Three-band model of a dichalcogenide at K: response of gap and spin splitting

Model. The metal atoms of a WS₂-type monolayer with D₃ₕ symmetry form a triangular lattice of spacing a. The orthonormal orbitals d(z²), d(xy), d(x²−y²) have on-site energies ε₁, ε₂, ε₂, and hopping is restricted to nearest neighbours. For the bond R = (a, 0), the real matrix h = ⟨0|H|R⟩ has rows (t₀, t₁, t₂), (−t₁, t₁₁, t₁₂), (t₂, −t₁₂, t₂₂). The mirror x → −x, which reverses the bond and d(xy), fixes this pattern. Bloch sums carry exp(ik·R), and the valleys lie at k = τ(4π/3a, 0), τ = ±1. The on-site coupling λL·S, with L and S in units of ħ, is taken in first order.

Result. The valley eigenstates are |m = 0⟩ = d(z²) and |m = ±2⟩ = [d(x²−y²) ± i d(xy)]/√2, with spin s = ±1/2 along z and energies

E(0) = ε₁ − 3t₀,
E(±2) = ε₂ − 3(t₁₁ + t₂₂)/2 ∓ 3√3 τt₁₂ ± 2λs.

Let t₁₂ and λ be positive, and let E(0) lie between the pairs m = 2τ (valence) and m = −2τ. The valence pair splits by Δ = 2λ, with s = τ/2 on top, so the spin order is opposite in the two valleys. The conduction level E(0) is unsplit. The gap at K is

G = ε₁ − ε₂ + T − λ, where T = −3t₀ + 3(t₁₁ + t₂₂)/2 + 3√3 t₁₂.

Question. Assume, in eV, ε₁ = 1.1, ε₂ = 2.3, t₀ = −0.2, t₁ = 0.6, t₂ = 0.5, t₁₁ = 0.3, t₁₂ = 0.4, t₂₂ = −0.05 and λ = 0.2. Assume also that all hoppings scale as a⁻ⁿ with n = 5, at fixed ε₁, ε₂ and λ. For a take 3.153 Å, the compiled value for bulk WS₂ (arXiv:1605.07067). How do this model's G and Δ respond when one hopping or λ grows in magnitude by 10%, when a biaxial stretch adds δa = 0.03 Å, or when t₁₂ is reversed?

Reasoning.

- Larger t₁₂ or t₁₁ lowers the valence level and opens the gap. The larger weight and value of t₁₂ make its effect stronger.
- A more negative t₀ raises the conduction level and opens the gap.
- Neither t₁ nor t₂ enters the valley energies.
- Larger λ raises the upper valence level, closing the gap by half the increase of Δ.
- Stretching leaves the valley phases k·R unchanged and shrinks the positive T, so the gap closes.
- Reversing t₁₂ acts like reversing τ: G and Δ stay, while m and s of the upper valence state flip.

Calculation. Initially T = 3.05 eV, G = 1.65 eV and Δ = 0.400 eV. Each change preserves the order of valence and conduction levels.

The gap change δG is plotted against the fraction f by which one hopping or λ grows in magnitude, with all other parameters at their assumed values; the vertical line marks the tabulated 10% case. Each response is linear: t₁₂ opens the gap fastest, followed by t₀ and t₁₁, while t₁ and t₂ have no effect and λ closes it slightly. For comparison, the horizontal line shows the decrease of 141 meV caused by the stretch δa = 0.03 Å.

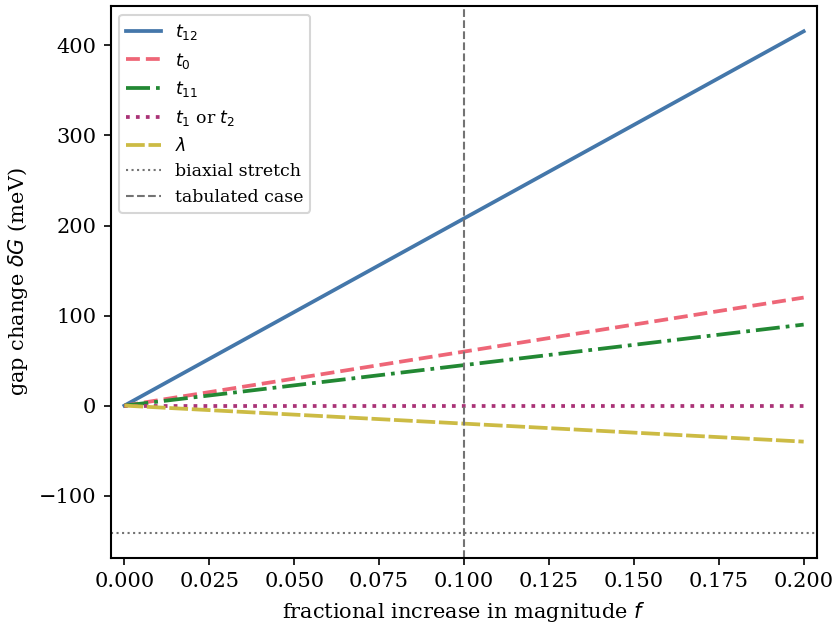

| Change | Formula for δG | δG (meV) | δΔ (meV) |
|---|---|---|---|
| t₁₂ larger | 3√3 δt₁₂ | +208 | 0 |
| t₁₁ larger | 3δt₁₁/2 | +45 | 0 |
| t₀ more negative | −3δt₀ | +60 | 0 |
| t₁ or t₂ larger | 0 | 0 | 0 |
| λ larger | −δλ | −20 | +40 |
| stretch | T[(1 + δa/a)⁻ⁿ − 1] | −141 | 0 |
| t₁₂ reversed | 0 | 0 | 0 |

Proof of the result. The three bonds at angles θ = 0, 2π/3, 4π/3 share the valley phase ω = exp(−2πiτ/3) = −1/2 − iτ√3/2. Rotating a bond by θ multiplies h(m, m′) by exp[−i(m − m′)θ]. Summed over the three bonds, this factor gives 3 for m = m′ and zero for m − m′ = ±2, ±4, which removes t₁ and t₂. The three opposite bonds add the Hermitian conjugate, so hopping shifts level m by 6 Re[ωh(m, m)]. Inserting

h(0, 0) = t₀, h(±2, ±2) = (t₁₁ + t₂₂)/2 ∓ it₁₂

gives the spin-independent terms. In L·S = L_zS_z + (L₊S₋ + L₋S₊)/2, the ladder operators lead to m = ±1, outside the basis. The first-order shift is therefore λms, which is ±2λs for m = ±2 and zero for d(z²).